\section*{Blanket-to-pattern growth ratio from area loading}

\subsection*{1. Geometry and conventions}

A wafer faces a gas layer of thickness $d$. The coordinate $z$ points away from the wafer: $z=0$ is the plane of the feature mouths, $z=d$ the outer edge of the layer. The number concentration of the film-forming precursor is $c(z)$, averaged laterally over many features. The flux $J$ is the number of precursor molecules per unit time and unit \emph{projected} wafer area, counted positive towards the wafer.

The area factor is
\begin{equation}
A=\frac{\text{true surface area exposed to the gas}}{\text{projected wafer area}} .
\label{eq:Adef}
\end{equation}
A blanket wafer is flat and has $A=1$. A patterned wafer with recessed features has $A>1$.

The growth rate $R$ is the film thickness added per unit time, measured along the local surface normal. It refers to true surface area, not to projected area.

\subsection*{2. Premises}

\begin{enumerate}
\item Steady state. The concentration in the gas adjusts to the surface at each instant, and the film is thin enough that $A$ keeps its initial value.
\item In $0<z<d$ the precursor moves by diffusion alone, with constant diffusivity $D$. It is dilute, the layer is isothermal, and there is no gas-phase reaction.
\item The concentration at $z=d$ is $c_0$, the same for both wafers. So are $d$, $D$ and the temperature.
\item The pattern is uniform over the wafer, and edge effects are left out. The averaged concentration then depends on $z$ alone.
\item Deposition is first order and irreversible: each unit of true area consumes $kc$ molecules per unit time, where $c$ is the local concentration at the surface. The constant $k$ is the same on all surfaces of both wafers.
\item The features are reaction-limited: the concentration has one value $c_s=c(0)$ on the whole true surface, including side walls and bottoms. Section 6 turns this premise into a condition on the feature size.
\end{enumerate}

Each consumed molecule adds a fixed film volume $v$. The growth rate is therefore
\begin{equation}
R=v\,k\,c_s .
\label{eq:growth}
\end{equation}

\subsection*{3. Transport through the diffusion layer}

Take a slab between $z$ and $z+\mathrm{d}z$. In steady state, with no reaction in the gas, as many molecules leave it as enter it. Hence $J$ does not depend on $z$. Fick's law, with the flux counted towards the wafer, reads
\begin{equation}
J=D\,\frac{\mathrm{d}c}{\mathrm{d}z} .
\label{eq:fick}
\end{equation}
Since $J$ and $D$ are constant, the slope is constant. Integration from $z=0$, where $c=c_s$, to $z=d$, where $c=c_0$, gives
\begin{equation}
J=\frac{D}{d}\,(c_0-c_s) .
\label{eq:supply}
\end{equation}

\subsection*{4. Surface balance}

One unit of projected area carries $A$ units of true area. By premises 5 and 6 every unit of true area consumes $kc_s$. The consumption per projected area is
\begin{equation}
J=A\,k\,c_s .
\label{eq:demand}
\end{equation}
In steady state supply equals consumption. Equating \eqref{eq:supply} and \eqref{eq:demand} gives
\begin{equation}
\frac{D}{d}\,(c_0-c_s)=A\,k\,c_s .
\label{eq:balance}
\end{equation}
Define the Damk\"ohler number with the rate constant for true area and the thickness of the gas layer,
\begin{equation}
\mathrm{Da}=\frac{k\,d}{D} .
\label{eq:Da}
\end{equation}
Multiply \eqref{eq:balance} by $d/D$ and collect the terms in $c_s$:
\begin{equation}
c_0=c_s\,(1+A\,\mathrm{Da}),
\qquad
c_s=\frac{c_0}{1+A\,\mathrm{Da}} .
\label{eq:cs}
\end{equation}
The complete profile follows from the constant slope $J/D=Akc_s/D$:
\begin{equation}
c(z)=c_0\,\frac{1+A\,\mathrm{Da}\,z/d}{1+A\,\mathrm{Da}} .
\label{eq:profile}
\end{equation}
It equals $c_0$ at $z=d$ and $c_s$ at $z=0$, as required.

\subsection*{5. The ratio and its consequences}

Insert \eqref{eq:cs} into \eqref{eq:growth}, once with general $A$ and once with $A=1$:
\begin{equation}
R_{\mathrm{pattern}}=\frac{v\,k\,c_0}{1+A\,\mathrm{Da}},
\qquad
R_{\mathrm{blanket}}=\frac{v\,k\,c_0}{1+\mathrm{Da}} .
\label{eq:rates}
\end{equation}
The factor $vkc_0$ is common to both wafers and cancels:
\begin{equation}
\boxed{\;
\rho\equiv\frac{R_{\mathrm{pattern}}}{R_{\mathrm{blanket}}}
=\frac{1+\mathrm{Da}}{1+A\,\mathrm{Da}}
\;}
\label{eq:result}
\end{equation}

\paragraph{Limits.} For $\mathrm{Da}\to0$ the ratio tends to $1$: the surface concentration is $c_0$ on both wafers. For $\mathrm{Da}\to\infty$ it tends to $1/A$: both wafers receive the same flux $Dc_0/d$, and the patterned wafer spreads it over $A$ times the area.

\paragraph{Monotonic fall.} Differentiation at fixed $A$ gives
\begin{equation}
\frac{\partial\rho}{\partial\mathrm{Da}}
=\frac{(1+A\,\mathrm{Da})-A(1+\mathrm{Da})}{(1+A\,\mathrm{Da})^2}
=\frac{1-A}{(1+A\,\mathrm{Da})^2} .
\label{eq:slope}
\end{equation}
This is negative for $A>1$. With the two limits it follows that $1/A<\rho<1$ for every finite positive $\mathrm{Da}$.

At which Damköhler numbers does the growth ratio pass from one limit to the other? The plot shows $\rho$ from \eqref{eq:result} against $\mathrm{Da}$, with $A$ held at 2, 3 and 5. Most of the fall lies between $\mathrm{Da}=0.01$ and $\mathrm{Da}=10$, and a larger area factor makes it start at smaller $\mathrm{Da}$ and end at a lower ratio.

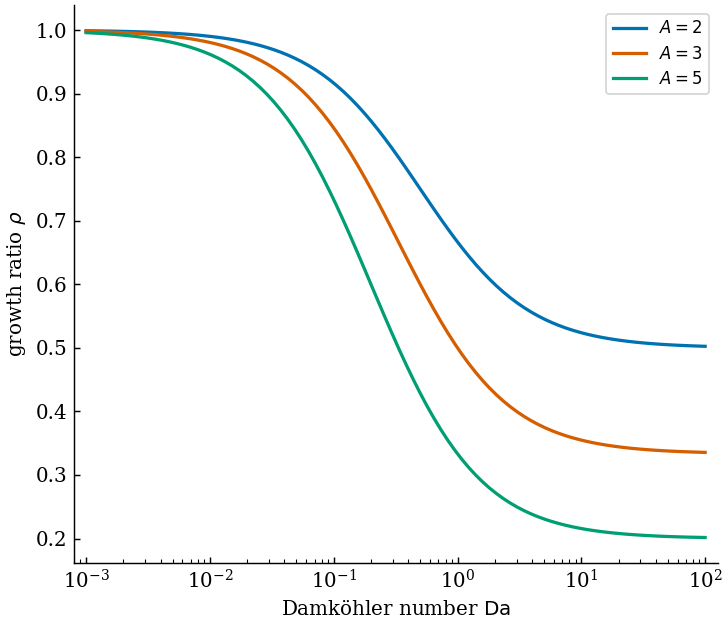

\paragraph{Precursor consumption.} The flux per projected area is $AR/v$. Its pattern-to-blanket ratio is
\begin{equation}
\frac{J_{\mathrm{pattern}}}{J_{\mathrm{blanket}}}=A\,\rho .
\label{eq:consumption}
\end{equation}
Since $1<A\rho<A$, the patterned wafer consumes more precursor in total while its film grows more slowly.

\paragraph{Deposition time.} At constant rates, equal film thickness needs times in the ratio
\begin{equation}
\frac{t_{\mathrm{pattern}}}{t_{\mathrm{blanket}}}
=\frac{1}{\rho}
=1+\frac{(A-1)\,\mathrm{Da}}{1+\mathrm{Da}} .
\label{eq:time}
\end{equation}

\paragraph{Inversion.} From \eqref{eq:result},
\begin{equation}
1-\rho=\frac{(A-1)\,\mathrm{Da}}{1+A\,\mathrm{Da}},
\qquad
A\rho-1=\frac{A-1}{1+A\,\mathrm{Da}} .
\label{eq:parts}
\end{equation}
For $A>1$ division of the first by the second gives
\begin{equation}
\mathrm{Da}=\frac{1-\rho}{A\rho-1} .
\label{eq:inverse}
\end{equation}
A measured pair of growth rates and a known area factor thus determine $\mathrm{Da}$ within the model.

\subsection*{6. When a contact hole is reaction-limited}

Replace premise 6 by a diffusion model of the hole. Cylindrical holes of radius $a$ and depth $h$ stand on a square lattice of pitch $p$. In one cell the flat top has area $p^2-\pi a^2$, the bottom $\pi a^2$ and the side wall $2\pi ah$. Therefore
\begin{equation}
A=1+\frac{2\pi a h}{p^2} .
\label{eq:Ahole}
\end{equation}

Let $y$ run from the mouth, $y=0$, to the bottom, $y=h$. Assume that the concentration $u(y)$ is uniform over each cross-section, that transport along the hole follows Fick's law with effective diffusivity $D_f$, and that the mouth and the flat top both have concentration $c_s$. A slice of length $\mathrm{d}y$ loses $2\pi a\,k\,u\,\mathrm{d}y$ to the wall, so
\begin{equation}
\pi a^2D_f\,u''=2\pi a\,k\,u,
\qquad
u''=m^2u,
\qquad
m^2=\frac{2k}{aD_f} .
\label{eq:hole}
\end{equation}
The boundary conditions are $u(0)=c_s$ and, at the reacting bottom, $-D_fu'(h)=k\,u(h)$. With
\begin{equation}
\varphi=mh,
\qquad
\beta=\frac{k}{D_fm}=\frac{ma}{2},
\label{eq:phibeta}
\end{equation}
the solution is
\begin{equation}
u(y)=c_s\,
\frac{\cosh m(h-y)+\beta\sinh m(h-y)}{\cosh\varphi+\beta\sinh\varphi} .
\label{eq:u}
\end{equation}
Both hyperbolic terms in the numerator fall as $y$ increases, so $u$ is smallest at the bottom:
\begin{equation}
g\equiv\frac{u(h)}{c_s}=\frac{1}{\cosh\varphi+\beta\sinh\varphi} .
\label{eq:g}
\end{equation}

\paragraph{Condition on the size.} To second order in the small quantities $\varphi$ and $\beta$,
\begin{equation}
\frac1g-1\simeq\frac{\varphi^2}{2}+\beta\varphi
=\frac{kh}{D_f}\left(1+\frac{h}{a}\right) .
\label{eq:condition}
\end{equation}
Premise 6 is the limit in which the right-hand side tends to zero. The condition contains $h$ and $D_f$, whereas $\mathrm{Da}$ contains $d$ and $D$. A reaction-limited hole is therefore compatible with a finite $\mathrm{Da}$.

\paragraph{Uptake of the hole.} The number of molecules entering the mouth per unit time is $-\pi a^2D_fu'(0)$. Divide it by the value $kc_s(\pi a^2+2\pi ah)$ for uniform concentration. With $D_fm/k=1/\beta$ and $\beta(1+2h/a)=\beta+\varphi$,
\begin{equation}
\eta=\frac{\sinh\varphi+\beta\cosh\varphi}
{(\varphi+\beta)\,(\cosh\varphi+\beta\sinh\varphi)} .
\label{eq:eta}
\end{equation}
By conservation in the hole, $\eta$ is also the average of $u/c_s$ over the wall and bottom. It lies between $g$ and $1$.

\paragraph{Effective area factor.} Let $f=\pi a^2/p^2$ be the open fraction. The flat top contributes $1-f$ and the hole contributes $\eta(f+A-1)$. The balance \eqref{eq:balance} keeps its form with $A$ replaced by
\begin{equation}
A_{\mathrm{eff}}=1-f+\eta\,(f+A-1) .
\label{eq:Aeff}
\end{equation}
The growth ratios to the blanket wafer, on the flat top and at the hole bottom, become
\begin{equation}
\rho_{\mathrm{top}}=\frac{1+\mathrm{Da}}{1+A_{\mathrm{eff}}\,\mathrm{Da}},
\qquad
\rho_{\mathrm{bottom}}=g\,\rho_{\mathrm{top}} .
\label{eq:local}
\end{equation}

\paragraph{Bracketing.} Since $g\le\eta\le1$, \eqref{eq:Aeff} gives $gA\le A_{\mathrm{eff}}\le A$. The upper bound yields $\rho_{\mathrm{top}}\ge\rho$. The lower bound and $g\le1$ yield $g(1+A\,\mathrm{Da})\le1+A_{\mathrm{eff}}\,\mathrm{Da}$, which is $\rho_{\mathrm{bottom}}\le\rho$. Hence
\begin{equation}
\rho_{\mathrm{bottom}}\le\rho\le\rho_{\mathrm{top}} .
\label{eq:bracket}
\end{equation}
For $g\to1$ the outer values merge, and \eqref{eq:result} holds on the whole surface.

\subsection*{7. Numerical illustration: W nucleation film on a contact array}

The array has $A=3$, pitch $p=200$~nm and hole radius $a=50$~nm. Equation \eqref{eq:Ahole} then fixes the depth:
\begin{equation}
h=\frac{(A-1)\,p^2}{2\pi a}=255\ \mathrm{nm} .
\end{equation}
The nucleation step is modelled as first order in one precursor. The assumed parameters are $k=5$~cm/s, $D=20$~cm$^2$/s, $d=2$~cm and $D_f=0.05$~cm$^2$/s. The results below belong to this model.

The Damk\"ohler number is
\begin{equation}
\mathrm{Da}=\frac{kd}{D}=0.500 .
\end{equation}
The surface concentration is $0.667\,c_0$ on the blanket wafer and $0.400\,c_0$ on the patterned wafer. The growth ratio is
\begin{equation}
\frac{R_{\mathrm{pattern}}}{R_{\mathrm{blanket}}}
=\frac{1+\mathrm{Da}}{1+A\,\mathrm{Da}}=0.600 .
\end{equation}
A recipe time that gives 5~nm on the blanket wafer gives 3~nm on the array, with $A$ held at its initial value. To reach the blanket thickness on the array, the time must be multiplied by 1.67. During growth the array consumes precursor at 1.80 times the blanket rate.

The hole model checks premise 6. It gives $\varphi=0.161$ and $\beta=0.0158$, so the concentration at the hole bottom is 1.53 per cent below that at the mouth. The local ratios are $\rho_{\mathrm{bottom}}=0.5935$ and $\rho_{\mathrm{top}}=0.6027$. They enclose the reaction-limited value 0.6000, in agreement with \eqref{eq:bracket}.